# Complex-scaled density functional theory of resonances

A resonance is a state from which an electron escapes. It solves the Schrödinger equation with purely outgoing waves, at a complex energy

$$\mathcal E=E-\frac{i\Gamma}{2},\qquad \Gamma>0 .$$

With the time factor $e^{-i\mathcal Et/\hbar}$, the squared modulus of the wave function falls as $e^{-\Gamma t/\hbar}$. We call $E$ the position, $\Gamma$ the width and $\tau=\hbar/\Gamma$ the lifetime.

Take $N$ electrons of constant mass $m$ in $d$ dimensions, with $d=3$ when $N>1$:

$$H=T+W+\sum_j v(\mathbf r_j),\qquad T=-\frac{\hbar^2}{2m}\sum_j\nabla_j^2,\qquad W=\sum_{j<l}\frac{\lambda}{|\mathbf r_j-\mathbf r_l|}.$$

Here $\lambda$ is the Coulomb coupling, and spin sums are implied in all integrals and densities. The potential $v$ is real and vanishes at infinity. We assume that $v(\mathbf re^{s})$ continues analytically from real $s$ to $s=i\theta$ for $0\le\theta<\theta_{\max}\le\pi/4$, and that it still vanishes at infinity there.

## Problem 1. Rotate the coordinates

Find the Hamiltonian that results from $\mathbf r\to\mathbf re^{i\theta}$.

**Solution.** Start with a real stretch of all coordinates,

$$(U\Psi)(\mathbf r_1,\dots,\mathbf r_N)=e^{Nds/2}\,\Psi(\mathbf r_1e^s,\dots,\mathbf r_Ne^s).$$

Differentiating with respect to $s$ shows that $U=e^{sD}$, with $D=\sum_j(\mathbf r_j\cdot\nabla_j+d/2)$.

In $UHU^{-1}$ each gradient gains a factor $e^{-s}$ and each distance a factor $e^{s}$. The kinetic energy contains two gradients, and the Coulomb energy one inverse distance. Continuing to $s=i\theta$ gives

$$H_\theta=e^{-2i\theta}T+e^{-i\theta}W+\sum_jv_\theta(\mathbf r_j),\qquad v_\theta(\mathbf r)=v(\mathbf re^{i\theta}).\tag{1}$$

The continued wave function $\Psi_\theta=U\Psi$ solves $H_\theta\Psi_\theta=\mathcal E\Psi_\theta$.

## Problem 2. Find the angle that confines the resonance

Assume that $v_\theta$ falls off at least as fast as $1/r$ for $0\le\theta<\theta_{\max}$, and that a single escape channel sets the behavior at large distance. One electron leaves, and the others stay in a bound state whose real energy $E_{\rm th}<E$ is the threshold. For which $\theta$ does $\Psi_\theta$ decay?

**Solution.** Up to a power of $r$, the outgoing wave is $e^{ikr}$, with $\hbar^2k^2/2m=\mathcal E-E_{\rm th}$ and $\operatorname{Re}k>0$. The number $\mathcal E-E_{\rm th}$ lies below the positive real axis. Calling its phase $-2\theta_c$, we have

$$k=|k|e^{-i\theta_c},\qquad \theta_c=\frac12\arctan\frac{\Gamma}{2(E-E_{\rm th})}.\tag{2}$$

After the rotation the modulus of the wave is

$$\left|\exp(ikre^{i\theta})\right|=\exp\left[-|k|\,r\sin(\theta-\theta_c)\right].\tag{3}$$

It grows with distance for $\theta<\theta_c$ and decays for $\theta>\theta_c$. In the window $\theta_c<\theta<\theta_{\max}$, which we assume is not empty, the resonance is therefore a square-integrable eigenfunction of $H_\theta$.

Continuum waves neither grow nor decay, so for them $ke^{i\theta}$ is real. Their energies lie on a ray that leaves $E_{\rm th}$ at the angle $-2\theta$. The condition $\theta>\theta_c$ says that this ray has swung past $\mathcal E$ and uncovered it. By the *lowest* resonance we mean the uncovered one with the smallest $E$.

## Problem 3. Define the complex density

Construct the density, show that the energy is stationary in the wave function, and prove that it is independent of $\theta$ inside the window.

**Solution.** Define a product without complex conjugation, $(\Phi|\Psi)=\int\Phi\Psi$, integrated over all coordinates. For decaying functions, two integrations by parts give $(\Phi|H_\theta\Psi)=(H_\theta\Phi|\Psi)$. The left eigenvector that belongs to $\Psi_R=\Psi_\theta$ is thus $\Psi_L=\Psi_\theta^*$.

Assume that the eigenvalue is isolated and nondegenerate at fixed spin quantum numbers, and that $(\Psi_\theta|\Psi_\theta)\ne0$. Normalize this product to 1. With $\hat n(\mathbf r)=\sum_j\delta(\mathbf r-\mathbf r_j)$, the density is

$$n_\theta(\mathbf r)=\langle\Psi_L|\hat n(\mathbf r)|\Psi_R\rangle=N\int\Psi_\theta^2(\mathbf r,\mathbf r_2,\dots,\mathbf r_N)\,d\mathbf r_2\cdots d\mathbf r_N.\tag{4}$$

It is complex and integrates to $N$.

For a trial function $\Phi=\Psi_\theta+\chi$, the symmetry of $H_\theta$ removes the terms linear in $\chi$:

$$\frac{(\Phi|H_\theta\Phi)}{(\Phi|\Phi)}=\mathcal E+\frac{(\chi|(H_\theta-\mathcal E)\chi)}{(\Phi|\Phi)}.$$

The energy is therefore stationary. Replacing $\chi$ by $i\chi$ reverses the sign of the leading correction, so stationarity supplies no lower bound.

When the Hamiltonian changes, stationarity removes the contribution of the changing wave function to first order:

$$\delta\mathcal E=(\Psi_\theta|\,\delta H\,\Psi_\theta).\tag{5}$$

From $H_\theta=e^{i\theta D}He^{-i\theta D}$ we get $\partial_\theta H_\theta=i(DH_\theta-H_\theta D)$. Insert this in (5), and let $H_\theta$ act to the right in the first term and to the left in the second:

$$\frac{d\mathcal E}{d\theta}=i\mathcal E(\Psi_\theta|D\Psi_\theta)-i\mathcal E(\Psi_\theta|D\Psi_\theta)=0.\tag{6}$$

The condition $\theta>\theta_c$ enters here: it makes the integrals converge and the boundary terms vanish.

## Problem 4. Make the energy a functional of the density

Fix $\theta$, replace $v_\theta$ by a nearby complex potential $u$, and follow the eigenvalue $\mathcal E[u]$ that starts at the lowest resonance. Take as a premise that the map from $u$ to the density has a differentiable local inverse $u_n$, unique up to a constant. Construct a functional that is stationary at $n_\theta$.

**Solution.** Let $\Psi_n$ be the normalized eigenfunction in the potential $u_n$. Subtracting the potential energy from the eigenvalue defines

$$F_\theta[n]=\mathcal E[u_n]-\int u_n\,n=(\Psi_n|(e^{-2i\theta}T+e^{-i\theta}W)\Psi_n).$$

A constant added to $u_n$ cancels in this difference. Equation (5) gives $\delta\mathcal E=\int n\,\delta u_n$, so

$$\delta F_\theta=\int n\,\delta u_n-\int n\,\delta u_n-\int u_n\,\delta n=-\int u_n\,\delta n.\tag{7}$$

Now add the potential energy of the actual system:

$$E_\theta[n]=F_\theta[n]+\int v_\theta\,n,\qquad \delta E_\theta=\int(v_\theta-u_n)\,\delta n.\tag{8}$$

At fixed electron number, $\int\delta n=0$. The variation vanishes for all such $\delta n$ when $u_n$ equals $v_\theta$ up to a constant, that is, at $n=n_\theta$. The value of the functional there is the eigenvalue. Together with (6) this gives

$$\left.\delta E_\theta\right|_{n_\theta}=0,\qquad E_\theta[n_\theta]=E-\frac{i\Gamma}{2}\qquad(\theta_c<\theta<\theta_{\max}).\tag{9}$$

## Problem 5. Derive the Kohn–Sham equations

Assume that $n_\theta$ and the densities near it also belong to noninteracting electrons in a complex potential $v_s$, under the premises of Problems 3 and 4. Find $v_s$ and the resonance energy.

**Solution.** The noninteracting state is a determinant of $N$ spin orbitals with $(\phi_j|\phi_l)=\delta_{jl}$. Its density is $n=\sum_j\phi_j^2$, and its kinetic energy is $e^{-2i\theta}T_s$, where

$$T_s[n]=\frac{\hbar^2}{2m}\sum_j\int(\nabla\phi_j)^2 .$$

Define the Hartree potential and energy by

$$v_H(\mathbf r)=\lambda\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d\mathbf r',\qquad E_H=\frac12\int v_H\,n .$$

Define the exchange-correlation energy $E_{xc}^\theta$ as the remainder in

$$F_\theta=e^{-2i\theta}T_s+e^{-i\theta}E_H+E_{xc}^\theta,$$

and write $v_{xc}^\theta=\delta E_{xc}^\theta/\delta n$.

With $W=0$, equation (7) reads $\delta(e^{-2i\theta}T_s)=-\int v_s\,\delta n$. Stationarity of $E_\theta$ then requires $v_s=v_\theta+e^{-i\theta}v_H+v_{xc}^\theta$, up to a constant that we set to zero. The orbitals obey the complex Kohn–Sham equations

$$\left[-e^{-2i\theta}\frac{\hbar^2}{2m}\nabla^2+v_\theta+e^{-i\theta}v_H+v_{xc}^\theta\right]\phi_j=\epsilon_j\phi_j,\qquad n_\theta=\sum_j\phi_j^2.\tag{10}$$

Multiplying by $\phi_j$, integrating and summing gives $\sum_j\epsilon_j=e^{-2i\theta}T_s+\int v_sn_\theta$. Eliminating $T_s$ from (8) leaves

$$E-\frac{i\Gamma}{2}=\sum_j\epsilon_j-e^{-i\theta}E_H+E_{xc}^\theta-\int v_{xc}^\theta\,n_\theta.\tag{11}$$

## Problem 6. Write the functional for one electron

For $N=1$ on a line, find $E_\theta[n]$ explicitly and show that the density fixes the potential.

**Solution.** One electron has $W=0$, so $F_\theta=e^{-2i\theta}T_s$. The sum $e^{-i\theta}E_H+E_{xc}^\theta$ vanishes and drops out as a whole. Equations (10) and (11) reduce to $v_s=v_\theta$ and $\epsilon_1=\mathcal E$.

From $n=\phi^2$ follows $(\phi')^2=(n')^2/4n$, where a prime denotes $d/dx$. Hence

$$E_\theta[n]=e^{-2i\theta}\frac{\hbar^2}{8m}\int\frac{(n')^2}{n}\,dx+\int v_\theta\,n\,dx.\tag{12}$$

The Euler–Lagrange equation, with the multiplier $\mathcal E$ for $\int n\,dx=1$, is

$$v_\theta-\mathcal E=e^{-2i\theta}\frac{\hbar^2}{2m}\left[\frac{n''}{2n}-\frac{(n')^2}{4n^2}\right].\tag{13}$$

The bracket equals $\phi''/\phi$, so (13) is the Kohn–Sham equation. Read from right to left, it gives the potential up to a constant wherever $n\ne0$. The zeros of a nontrivial solution are isolated, so continuity supplies the remaining points. This proves the uniqueness assumed in Problem 4 for one electron in a continuous potential.

## Problem 7. Solve a double-barrier well

Model the conduction-band edge of a semiconductor heterostructure by

$$v(x)=4V_0\left(e^{-|x|/a}-e^{-2|x|/a}\right).$$

The well bottom is $v(0)=0$, and two barriers of height $V_0$ stand at $x=\pm a\ln2$. Far away $v$ tends to zero, so $E_{\rm th}=0$.

The assumed model parameters are $V_0$ = 300 meV, $a$ = 5 nm and an effective mass of 0.07 free-electron masses. They put the barrier tops 6.93 nm apart. Find the lowest resonance of this model and its critical angle.

**Solution.** A real stretch multiplies $|x|$ by $e^s$, so $v_\theta$ follows from $|x|\to|x|e^{i\theta}$. It is analytic in $\theta$ and decays at infinity throughout $0\le\theta<\pi/4$. Introduce

$$y=\frac{|x|e^{i\theta}}{a},\qquad E_a=\frac{\hbar^2}{2ma^2},\qquad q^2=\frac{4V_0}{E_a},\qquad \kappa^2=\frac{\mathcal E}{E_a}.$$

Here $E_a$ = 21.77 meV and $q$ = 7.424. On either side of the origin, the Kohn–Sham equation becomes

$$-\frac{d^2\phi}{dy^2}+q^2\left(e^{-y}-e^{-2y}\right)\phi=\kappa^2\phi .$$

Substituting $\xi=2iqe^{-y}$ and $\phi=e^{i\kappa y-\xi/2}M(\xi)$ gives Kummer's equation,

$$\xi\frac{d^2M}{d\xi^2}+(B-\xi)\frac{dM}{d\xi}-AM=0,\qquad A=\frac12-i\kappa-\frac{iq}{2},\qquad B=1-2i\kappa .$$

Far from the well $\xi\to0$. The outgoing wave $e^{i\kappa y}$ therefore selects the solution that tends to 1 there, the confluent hypergeometric function $M(A,B,\xi)={}_1F_1(A;B;\xi)$:

$$\phi\propto e^{i\kappa y-\xi/2}M(A,B,\xi).\tag{14}$$

The potential is even, so the states are even or odd. Odd states need $\phi=0$ at the origin, and even states need $d\phi/dy=0$. With $dM/d\xi=(A/B)\,M(A+1,B+1,\xi)$, the two conditions read

$$M(A,B,2iq)=0\qquad\text{(odd)},$$

$$(\kappa+q)\,M(A,B,2iq)-\frac{2qA}{B}\,M(A+1,B+1,2iq)=0\qquad\text{(even)}.$$

Neither contains $\theta$, in agreement with (6). Solved numerically, the even condition has a root with $\operatorname{Re}\kappa$ = 3.1925 and $\operatorname{Im}\kappa$ = −0.0138. From $\mathcal E=E_a\kappa^2$ and (2) we obtain:

- position $E$ = 221.89 meV, below the barrier tops;
- width $\Gamma$ = 3.833 meV;
- lifetime $\tau$ = 0.172 ps;
- critical angle $\theta_c$ = 0.00432 rad, or 0.247 degrees.

To check that this root is the lowest, take a largest working angle $\theta_1$ = 0.5 rad. Apply the argument principle to the product of the two left-hand sides, on the triangle in the $\kappa$ plane with corners $0$, $4(1-i\tan\theta_1)$ and $3+i$. The contour integral counts one root.

The side opposite the origin crosses the real axis at $\kappa_0=3+1/(1+4\tan\theta_1)$. On its part below the axis, $\operatorname{Re}\kappa^2$ is concave and hence smallest at an end. The triangle therefore contains every resonance with $\theta_c<\theta_1$ and $E<E_a\min[\kappa_0^2,\,16(1-\tan^2\theta_1)]$, which is 239 meV. The root found lies below this bound, so it is the lowest resonance uncovered at angles up to $\theta_1$.

## Problem 8. Recover the resonance from its density

For the same well, evaluate the functional (12) at three angles inside the window.

**Solution.** Insert the root in (14) and form $n_\theta=\phi^2/\int\phi^2dx$. By (3), $|n_\theta|$ falls off far from the well as $e^{-|x|/\ell}$, with

$$\ell=\frac{a}{2|\kappa|\sin(\theta-\theta_c)}.$$

At $\theta=0$ this length is negative: $|\phi|^2$ grows by a factor $e$ every 181 nm, and the integrals diverge. For $\theta>\theta_c$ they converge. Numerical integration of (12) over $|x|\le10a$ gives:

| $\theta$ (rad) | $\ell$ (nm) | Phase of $n_\theta(0)$ (rad) | $\operatorname{Re}E_\theta[n_\theta]$ (meV) | $-2\operatorname{Im}E_\theta[n_\theta]$ (meV) |
|---|---|---|---|---|
| 0.3 | 2.69 | 0.235 | 222 | 3.83 |
| 0.4 | 2.03 | 0.335 | 222 | 3.83 |
| 0.5 | 1.65 | 0.435 | 222 | 3.83 |

As $\theta$ increases, the tail of the density shortens and its phase at the well center advances. The stationary value of the functional stays fixed, as (9) requires. At each angle its real part gives the model's resonance position, 222 meV, and its imaginary part gives the width, 3.83 meV, which corresponds to a lifetime of 0.172 ps.

The angle $\theta$ sets the length $|\ell|$ of the density's tail, plotted here for the same resonance with $V_0$ = 300 meV and $a$ = 5 nm. Below $\theta_c$ = 0.00432 rad the density grows with distance, over a length that starts from 181 nm at $\theta=0$ and diverges at $\theta_c$. Above $\theta_c$ the density decays, and at the three angles of the table, marked by points, its decay length has dropped below $a$.

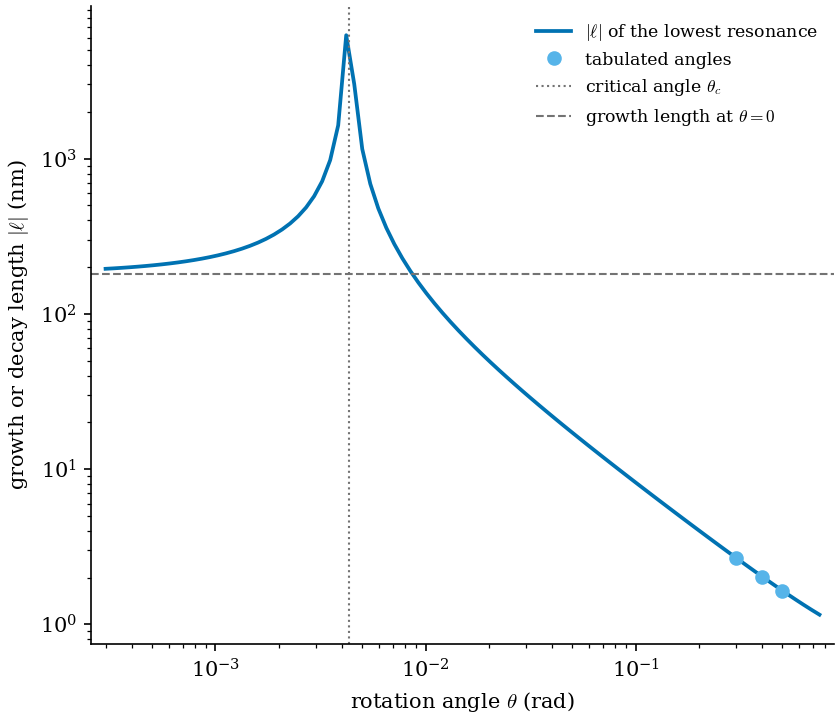

